\section*{Question}

An implant leaves an interstitial and a vacancy, with opposite single charges $\pm q$, a distance $r_0$ apart in lightly doped silicon at 150 K. How likely are they to escape each other rather than recombine? Can a hopping model with a few sites reproduce Onsager's formula exactly?

\section*{Answer}

Yes, for a pair that starts on a site of a chain equally spaced in $1/r$ between the contact radius $R$ and infinity. Three sites suffice for $r_0=2R$.

\textbf{Premises.} Take one isolated pair with fixed charges in a uniform medium of dielectric constant $\varepsilon$, without screening by carriers or dopants. The separation $r$ diffuses isotropically with constant coefficient $D>0$ and mobility $D/k_BT$. The pair recombines on first reaching the contact radius $R$; escape means $r\to\infty$. Its energy is
\begin{equation}
U(r)=-k_BT\,\frac{r_c}{r},\qquad r_c=\frac{q^2}{4\pi\varepsilon_0\varepsilon k_BT}>0 .
\end{equation}

\textbf{The chain.} Let sites $j=0,\dots,N$ be spheres with radii $s_j$ and energies $U_j$:
\begin{equation}
\frac1{s_j}=\frac{N-j}{NR},\qquad \frac{U_j}{k_BT}=-(N-j)\delta,\qquad \delta=\frac{r_c}{NR}.
\end{equation}
Site $0$ is contact, site $N$ is infinity, and both absorb. Without a force, the steady current between neighbouring spheres per unit concentration difference is $4\pi D/(s_j^{-1}-s_{j+1}^{-1})=4\pi DNR$. Define the model by weighting this conductance with the Boltzmann factor of the bond's mean energy,
\begin{equation}
g_j=4\pi DNR\,\exp\left(-\frac{U_j+U_{j+1}}{2k_BT}\right),
\end{equation}
and letting the pair choose between its two bonds in proportion to their conductances. Since $g_{j-1}/g_j=e^{\delta}$, each hop goes outward with probability $p=1/(1+e^{\delta})$.

For $N=2$ the single interior site lies at $2R$, and the first hop decides. The escape probability is
\begin{equation}\label{eq:three}
P_1=\frac{1}{1+e^{r_c/(2R)}}.
\end{equation}
For any $N$, $P_j=pP_{j+1}+(1-p)P_{j-1}$ with $P_0=0$ and $P_N=1$. Successive differences $P_{j+1}-P_j$ therefore grow by the factor $e^\delta$, and the geometric sum gives
\begin{equation}\label{eq:chain}
P_j=\frac{e^{j\delta}-1}{e^{N\delta}-1}.
\end{equation}

\textbf{The general statement.} In the continuum the escape probability obeys the backward Smoluchowski equation
\begin{equation}
\frac{d}{dr}\left(r^2e^{-U/k_BT}\frac{dP}{dr}\right)=0,\qquad P(R)=0,\quad P(\infty)=1 .
\end{equation}
Thus $dP/dr\propto e^{-r_c/r}/r^2$, and integration gives Onsager's formula for $r_0\ge R$:
\begin{equation}\label{eq:onsager}
P(r_0)=\frac{e^{-r_c/r_0}-e^{-r_c/R}}{1-e^{-r_c/R}}.
\end{equation}
Set $r_0=s_j$ and multiply numerator and denominator by $e^{N\delta}$: the result is Eq.~(\ref{eq:chain}), which for $N=2$, $j=1$ is Eq.~(\ref{eq:three}).

The agreement is exact because the continuum conductance of a shell is
\begin{equation}
4\pi D\left[\int_{s_j}^{s_{j+1}}\frac{e^{U/k_BT}}{r^2}\,dr\right]^{-1}=g_j\,\frac{\delta/2}{\sinh(\delta/2)}.
\end{equation}
The extra factor is the same on every bond and cancels from the hopping probabilities, as does $D$.

\textbf{Numbers.} Take $\varepsilon=11.7$ (compiled room-temperature value for Si, Ioffe Institute), assumed unchanged at 150 K, and an assumed contact radius of 1 nm. Then $r_c$ is 9.52 nm. In the three-site model the inward hop is 117 times as likely as the outward one, so 0.849\% of the pairs escape.

Five sites ($N=4$) give three starting distances. The last column is the uncharged limit $r_c\to0$, where $P=1-R/r_0=j/N$.

\begin{center}
\begin{tabular}{ccccc}
$j$ & $r_0$ (nm) & chain (\%) & Onsager (\%) & uncharged (\%)\\
\hline
1 & 1.33 & 0.0719 & 0.0719 & 25\\
2 & 2 & 0.849 & 0.849 & 50\\
3 & 4 & 9.25 & 9.25 & 75
\end{tabular}
\end{center}

By Eq.~(\ref{eq:onsager}), half the pairs escape when they start at
\begin{equation}
r_{1/2}=\frac{r_c}{\ln\left[2/(1+e^{-r_c/R})\right]}.
\end{equation}
In this model the attraction moves that distance from $2R$ out to 13.7 nm.

Onsager's curve passes exactly through the three interior sites of the five-site chain, although their escape probabilities span two orders of magnitude. The plot shows $P$ against the starting distance $r_0$ for $R=1$ nm and $T=150$ K, where $r_c=9.52$ nm. Near contact the curve lies far below the uncharged limit $1-R/r_0$; it reaches one half at $r_{1/2}$ and approaches that limit only for $r_0\gg r_c$.

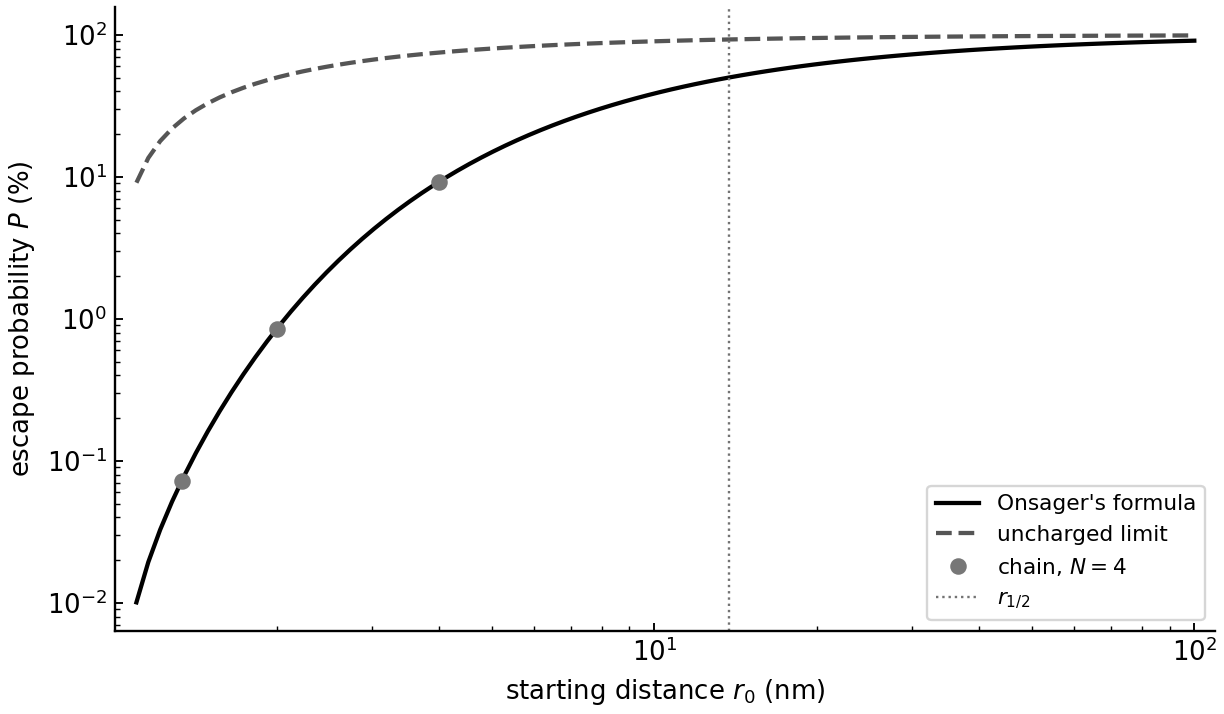

